# Does a thinner slurry film raise the galvanic current peak where tungsten meets titanium nitride?

A wide tungsten film lies flush beside a wide titanium nitride film, in electrical contact with it, under 10 µm of slurry. Take tungsten as the anode. If the pad comes closer and halves the slurry thickness, does the current crowd toward the junction and raise the peak? What if I instead change the conductivity, either polarisation resistance, the driving voltage or the width of the tungsten?

## Answer

For wide films with linear polarisation, a thinner slurry layer narrows the anodic zone and lowers the total current, but leaves the peak unchanged.

### The model

Put tungsten (index $a$) at $x<0$ and titanium nitride (index $c$) at $x>0$. The premises are:

- The state is steady, and the two solids share one electric potential.
- The slurry has thickness $h$, uniform conductivity $\sigma$ and an insulating pad on top.
- Its potential is taken as uniform across $h$. The decay lengths found below are much larger than $h$ and much smaller than the film widths.
- Each surface has a constant polarisation resistance $R_i$ (resistance times area) and open-circuit potential $E_i$, with $\Delta E=E_c-E_a>0$.

Let $U$ be the potential of the solid minus that of the slurry, on the scale of the $E_i$. The excess current density, meaning the net current density counted positive when anodic, is $j=(U-E_i)/R_i$. The slurry carries a current $\sigma h\,U'$ along $x$ per unit length of junction, so charge conservation gives

$$\sigma h\,U''=\frac{U-E_i}{R_i},\qquad \lambda_i=\sqrt{\sigma hR_i}.$$

The bounded solutions are $U=E_a+\eta_a e^{x/\lambda_a}$ on tungsten and $U=E_c-\eta_c e^{-x/\lambda_c}$ on the nitride. Continuity of potential and current requires $\eta_a+\eta_c=\Delta E$ and $\eta_a/\lambda_a=\eta_c/\lambda_c$. Hence $\eta_a=\Delta E\,\lambda_a/(\lambda_a+\lambda_c)$, and the peak $j_0=\eta_a/R_a$ at the junction is

$$j_0=\frac{\sigma h\,\Delta E}{\lambda_a(\lambda_a+\lambda_c)}=\frac{\Delta E}{R_a(1+r)},\qquad r=\sqrt{\frac{R_c}{R_a}}.$$

Integrating over the tungsten gives the total current per unit length of junction:

$$J=j_0\lambda_a=\frac{\Delta E}{Z_a+Z_c},\qquad Z_i=\sqrt{\frac{R_i}{\sigma h}}.$$

The couple is therefore a voltage divider, with $Z_a$ and $Z_c$ in series.

### Predictions, one change at a time

**Thickness or conductivity.** Halving $h$ multiplies both $Z_i$ by $\sqrt2$. The divider ratio stays the same, and so do $\eta_a$ and $j_0$, while $\lambda_a$ and $J$ fall by $\sqrt2$. The current is more crowded in the sense that $j_0/J=1/\lambda_a$ rises, but there is correspondingly less of it. Quadrupling $\sigma$ doubles $\lambda_a$ and $J$, again at fixed peak.

**Nitride resistance.** Quadrupling $R_c$ doubles $Z_c$ and takes voltage away from the tungsten. Since $\lambda_a$ is unchanged, the whole anodic profile falls by the factor $(1+r)/(1+2r)$.

**Tungsten resistance.** Quadrupling $R_a$ doubles $Z_a$. The overpotential $\eta_a$ less than doubles and is divided by four times the resistance, so the peak falls. Its factor is $(1+r)/(4+2r)$. Because $\lambda_a$ doubles, the factor for $J$ is $(1+r)/(2+r)$.

Comparing these factors, quadrupling $R_a$ lowers the peak more than quadrupling $R_c$ does, for every $r$. The total current is lowered more by quadrupling the larger resistance.

**Driving voltage.** Halving $\Delta E$ halves $j_0$ and $J$ and leaves both decay lengths unchanged.

### Numbers

Assume $\sigma$ = 1 S/m, $R_a$ = 100 Ω cm², $R_c$ = 900 Ω cm² and $\Delta E$ = 40 mV. These are model parameters, so the results belong to the model couple. They give $r$ = 3.0, $\lambda_c$ = 949 µm and $h/\lambda_a$ = 0.032.

| Case | $\lambda_a$ (µm) | $j_0$ (µA/cm²) | $J$ (µA/m) |
|---|---|---|---|
| Reference | 316 | 100 | 316 |
| $h$ halved | 224 | 100 | 224 |
| $\sigma$ quadrupled | 632 | 100 | 632 |
| $R_c$ quadrupled | 316 | 57.1 | 181 |
| $R_a$ quadrupled | 632 | 40 | 253 |
| $\Delta E$ halved | 316 | 50 | 158 |

With $R_a$ quadrupled, the lower peak comes with a longer tail. The new and old profiles cross at a distance

$$d=2\lambda_a\ln\frac{4+2r}{1+r}$$

from the junction, where $\lambda_a$ and $r$ are the reference values. Beyond $d$ = 580 µm, the more resistive tungsten carries a larger excess current density than before.

Compared with the reference profile for $h$ = 10 µm, the profile for half the slurry thickness starts from the same peak of 100 µA/cm² and decays faster into the tungsten. The plot shows both as $j=j_0e^{x/\lambda_a}$ against distance from the junction, together with the profiles for quadrupled $R_c$ and quadrupled $R_a$, all other parameters keeping their reference values. Either larger resistance lowers the peak, but the $R_c$ curve stays below the reference everywhere, while the $R_a$ curve crosses it at $d$.

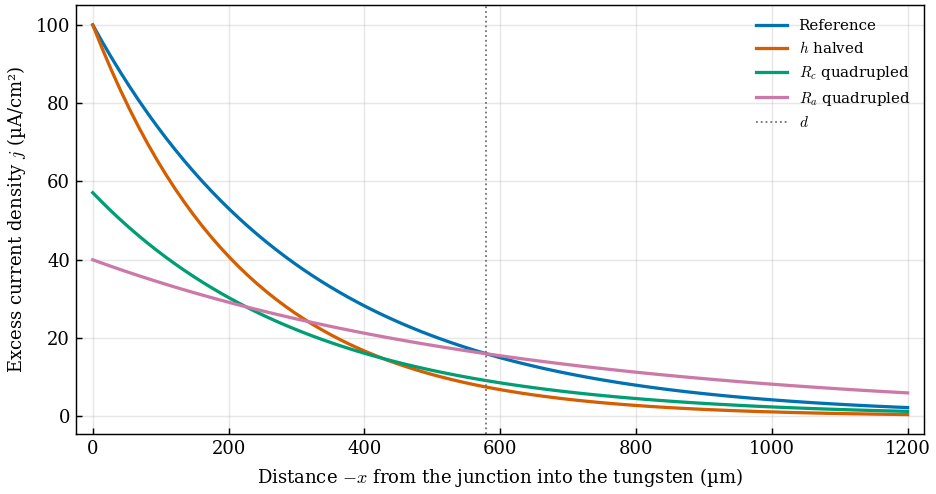

### Narrowing the tungsten

Now replace the wide tungsten by a line of width $w\gg h$, centred at $x=0$, with wide nitride on both sides. Less anode area draws less current, so less voltage drops on the nitride side, and the edge current density should rise.

On the line, $U-E_a$ is proportional to $\cosh(x/\lambda_a)$. With $\eta_a$ its value at the edge, current continuity becomes $(\eta_a/\lambda_a)\tanh(w/2\lambda_a)=\eta_c/\lambda_c$, giving

$$j_{\rm edge}=\frac{\Delta E}{R_a\,[1+r\tanh(w/2\lambda_a)]}.$$

This exceeds $j_0$ and tends to it as $w\to\infty$. For an assumed $w$ = 200 µm it is 209 µA/cm², or 2.09 times the wide-film peak.

Halving $h$ now shortens $\lambda_a$ and increases the hyperbolic tangent, so the edge value drops by 15 % to 177 µA/cm². On a line of finite width, a thinner slurry film lowers the peak.